# Reverse-graded SiGe on relaxed Ge: a two-number model of the dislocation-free cap

I want the thickness of the dislocation-free top zone and the strain left at the surface of a linearly graded buffer. Two numbers describe the dislocations in my model: how high they reach and how much misfit they relieve. The energy is then a polynomial, and its minimum can be read off after completing one square. Afterwards I let the dislocations take any depth profile and compare.

## Premises and signs

The height $z$ runs from $0$ at the relaxed Ge to $h$ at the free surface. I assume that the free lattice parameter of the buffer falls linearly with height as silicon is added. A buffer coherent with the Ge would then have the in-plane tensile strain

$$f(z)=gz,\qquad g>0 .$$

Tension counts as positive. The cap I look for is the upper part of this same graded layer, so its composition still changes with height.

The misfit dislocations lie parallel to the interface, in two orthogonal arrays of equal density. A line at height $z'$ relieves strain everywhere above $z'$. With $N(z)$ lines per unit width in each array at or below $z$, and with $b>0$ the relieving in-plane Burgers component, the strain is

$$\varepsilon(z)=gz-bN(z).$$

I average the strain laterally, so that it depends on $z$ alone. Every line costs the same energy $W$ per unit length. The Ge below is unstrained, and the elastic constants are the same throughout the buffer.

For a (001) layer with a free surface, the normal stress vanishes. Hooke's law gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$, and the in-plane stress is $\sigma=M\varepsilon$ with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Two equal in-plane directions contribute to the energy density, which is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=M\varepsilon^2$. The two arrays together cost $2WN(h)$ per unit area. Hence

$$E=M\int_0^h\varepsilon^2\,dz+2WN(h).$$

The two factors belong together: $M\varepsilon^2$ counts both strain directions, and $2W$ counts both arrays.

## The model with two numbers

I fill the zone $0<z<a$ with dislocations of uniform density and leave $a<z<h$ empty. The first number is the block height $a$, with $0<a\le h$. The second is the relieved length $s\ge0$, defined by

$$bN(h)=gs .$$

It measures the total relief as the height of graded material whose misfit has been removed. Inside the block the relief grows in proportion to $z$, so

$$\varepsilon(z)=\begin{cases} gz\,(1-s/a), & 0<z<a,\\[2pt] g(z-s), & a<z<h.\end{cases}$$

The block may relieve too little ($s<a$) or too much ($s>a$). I do not impose full relaxation.

I introduce the length

$$w=\sqrt{\frac{2W}{Mbg}} ,$$

which at this point abbreviates a combination of parameters. The line energy becomes $2Wgs/b=Mg^2w^2s$. The two elastic integrals are

$$\int_0^a z^2\left(1-\frac sa\right)^2dz=\frac{a(a-s)^2}{3},$$

$$\int_a^h(z-s)^2dz=\frac{(h-s)^3-(a-s)^3}{3}.$$

In their sum, the terms with $(a-s)^2$ combine through $a-(a-s)=s$. The whole energy is therefore

$$\boxed{\;\frac{E}{Mg^2}=\frac{(h-s)^3}{3}+w^2s+\frac{s(a-s)^2}{3}\;}$$

The block height enters through the last term alone, and that term is a square times a non-negative factor.

## Solving it

First take $0<s\le h$. The last term vanishes at $a=s$, which is an allowed height. The strain inside the block is then zero, so full relaxation below the cap follows from the minimum. What remains is

$$\phi(s)=\frac{(h-s)^3}{3}+w^2s,\qquad \phi'(s)=w^2-(h-s)^2 .$$

For $h>w$, the derivative is negative below $s=h-w$ and positive between there and $s=h$. The minimum on this interval is

$$a=s=h-w .$$

I still have to exclude $s>h$. There $(a-s)^2\ge(s-h)^2$, because $a\le h$. Inserting this bound gives

$$\frac{E}{Mg^2}\ge\frac{h(s-h)^2}{3}+w^2s>w^2h=\phi(h),$$

which lies above the minimum. The solution is therefore the global minimum of the two-number model.

The empty zone has thickness $h-a=w$. The strain in it starts at zero and rises to

$$\varepsilon(h)=gw=\sqrt{\frac{2Wg}{Mb}} .$$

The minimum energy is

$$E_{\min}=Mg^2\left(w^2h-\frac{2w^3}{3}\right),$$

made of the elastic part $Mg^2w^3/3$ in the cap and the line part $Mg^2w^2(h-w)$ below it.

If $h\le w$, then $\phi'\ge0$ on the whole interval $0\le s\le h$, and the minimum sits at $s=0$. The buffer stays coherent and its surface strain is $gh$. So $w$ is also the thickness at which this graded layer begins to take up dislocations.

## A force check on one line

I can test the factor 2 under the root without the energy polynomial. Adding one line per unit width to one array at the bottom of the cap costs $W$. It releases $b$ times the in-plane force per unit width carried by the material above:

$$b\int_{h-w}^{h}M\varepsilon\,dz=Mb\,\frac{gw^2}{2}=W .$$

Cost and release balance. Since the strain below the cap is zero, the buffer as a whole carries the membrane force

$$\int_0^h\sigma\,dz=\frac{W}{b}.$$

The gradient has dropped out. A steeper grade concentrates the same force in a thinner cap, with a larger strain at the surface.

## Numbers for the buffer

For the elastic constants I use compiled values for Ge (Råsander 2015): $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa. They give $M=$ 141 GPa. I assume that this modulus holds through the whole SiGe buffer. I also assume $b=$ 0.2 nm and $W=$ 30 eV/nm. The results below are thus those of the model.

The buffer is 2000 nm thick and reaches a misfit of 0.8 % at its top. The gradient $g=f(h)/h$ is 4000 m$^{-1}$. Then:

- dislocation-free cap: $w=$ 292 nm;
- dislocated zone: $h-w=$ 1710 nm;
- surface strain: $gw=$ 0.117 %, tensile;
- surface stress: $Mgw=$ 165 MPa;
- membrane force: $W/b=$ 24.0 N/m;
- lines of one array per unit cross-section in the dislocated zone: $g/b=$ 2.00 × 10⁹ cm$^{-2}$;
- mean lateral spacing of one array, with all heights projected onto one plane: $b/[g(h-w)]=$ 29.3 nm.

The fraction of the top misfit that remains as strain is $w/h=$ 14.6 %.

## What goes wrong with a poor block height

The same polynomial lets me fix $a$ badly and optimise $s$ alone. Two limits are instructive.

**All lines at the Ge interface.** For $a\to0$ the energy is $Mg^2[(h-s)^3/3+w^2s+s^3/3]$. Setting its derivative to zero gives

$$s=\frac{h^2-w^2}{2h},\qquad \varepsilon(h)=g\,\frac{h^2+w^2}{2h}.$$

The surface strain exceeds $gw$ by $g(h-w)^2/(2h)$. The membrane force is again $W/b$, since $h^2/2-sh=w^2/2$. The force balance for lines at one height therefore does not settle where the lines should be. The energy does.

**Lines up to the surface.** For $a=h$ the stationary point obeys

$$h-s=\frac{3w^2}{2h},\qquad \varepsilon(h)=\frac{3gw^2}{2h},$$

provided that $h\ge\sqrt{3/2}\,w$, so that $s\ge0$. The corresponding energy is $Mg^2[w^2h-3w^4/(4h)]$.

| Arrangement | Surface strain (%) | Energy per area (J/m²) |
|---|---:|---:|
| no dislocations | 0.8 | 6.03 |
| all at the interface | 0.409 | 1.70 |
| uniform up to the surface | 0.0255 | 0.378 |
| optimum block with cap | 0.117 | 0.347 |

The third row has less surface strain than the fourth, yet more energy. Equilibrium does not minimise the surface strain. Lines near the surface cost the full $W$ but relieve little material, and for this reason the optimum leaves the cap empty.

The strain of the optimum block stays at zero up to the bottom of the cap at 1710 nm and then climbs to 0.117 % at the surface. The curves show $\varepsilon(z)$ for the three dislocated arrangements of the table, all with $h=$ 2000 nm, a top misfit of 0.8 % and the same $M$, $b$ and $W$ as above. Lines at the interface alone leave the lower part of the buffer compressed and the upper part in tension, while lines spread up to the surface leave a slight tension that grows over the whole height.

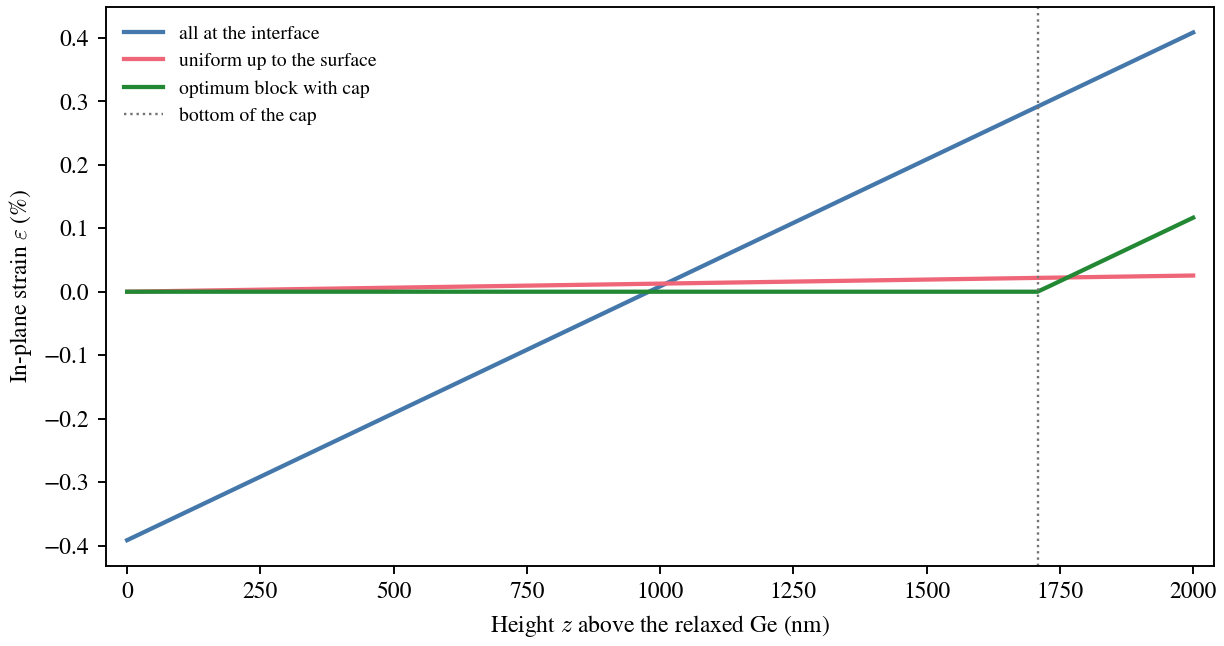

## Comparison with an arbitrary depth profile

Now I drop the uniform block. Let $R(z)=bN(z)/g$ be any non-decreasing relief profile with $R\ge0$. Jumps are allowed, including one at $z=0$, so sharp arrays are covered too. The energy is

$$\frac{E[R]}{Mg^2}=\int_0^h(z-R)^2dz+w^2R(h).$$

For $h>w$, my two-number solution corresponds to

$$R_0(z)=\min(z,\;h-w).$$

I write $R=R_0+D$. Since $z-R_0$ vanishes below the cap and equals $u=z-h+w$ inside it, the energy difference is

$$\frac{E[R]-E[R_0]}{Mg^2}=-\int_{h-w}^{h}2uD\,dz+w^2D(h)+\int_0^hD^2dz .$$

Integrating the first term by parts gives $-w^2D(h)+\int u^2\,dD$. In the cap $R_0$ is constant, so $dD=dR$. The boundary terms cancel, and I am left with

$$\boxed{\;\frac{E[R]-E[R_0]}{Mg^2}=\int_{h-w}^{h}(z-h+w)^2\,dR+\int_0^h(R-R_0)^2dz\;\ge0\;}$$

The first integral is non-negative because the number of lines cannot decrease with height, the second because its integrand is a square. The second one vanishes only if $R=R_0$ at almost every height. The two-number solution is thus the unique equilibrium among all profiles under the stated premises.

The first integral also shows the price of a line placed inside the cap. At a distance $u$ above the bottom of the cap, the net cost per unit length is

$$W-Mb\int_z^h\varepsilon\,dz'=W\,\frac{u^2}{w^2}.$$

It is zero at the bottom of the cap and rises to the full $W$ at the surface.

The comparison comes out as follows:

| Quantity | Two-number model | Arbitrary profile |
|---|---|---|
| density below the cap | $g/b$ | $g/b$ |
| strain below the cap | $0$ | $0$ |
| cap thickness | $\sqrt{2W/(Mbg)}$ | $\sqrt{2W/(Mbg)}$ |
| surface strain | $\sqrt{2Wg/(Mb)}$ | $\sqrt{2Wg/(Mb)}$ |

The agreement is exact because the best profile is itself a uniform block, and the model contains that block.

## Consequence for the buffer thickness

Suppose the top misfit $f_h=gh$ is prescribed and the thickness is free. Substituting $g=f_h/h$ gives

$$w=\sqrt{\frac{2Wh}{Mbf_h}},\qquad \varepsilon(h)=\sqrt{\frac{2Wf_h}{Mbh}},\qquad h>w .$$

With the same $M$, $b$, $W$ and top misfit as above, I get

| Buffer thickness (nm) | Cap thickness (nm) | Surface strain (%) |
|---:|---:|---:|
| 500 | 146 | 0.233 |
| 2000 | 292 | 0.117 |
| 8000 | 583 | 0.0583 |

Each row has four times the thickness of the row before it. The cap doubles and the surface strain halves. Their product stays at $2W/(Mb)$, divided by the $w$-independent factor 1: explicitly, $w\,\varepsilon(h)=gw^2=2W/(Mb)$. A target surface strain $\varepsilon_t<f_h$ therefore fixes the required thickness,

$$h=\frac{2Wf_h}{Mb\,\varepsilon_t^2},$$

and the cap that comes with it is $w=2W/(Mb\,\varepsilon_t)$. The ratio $w/h=\varepsilon_t/f_h$ is below 1, so the condition $h>w$ is met.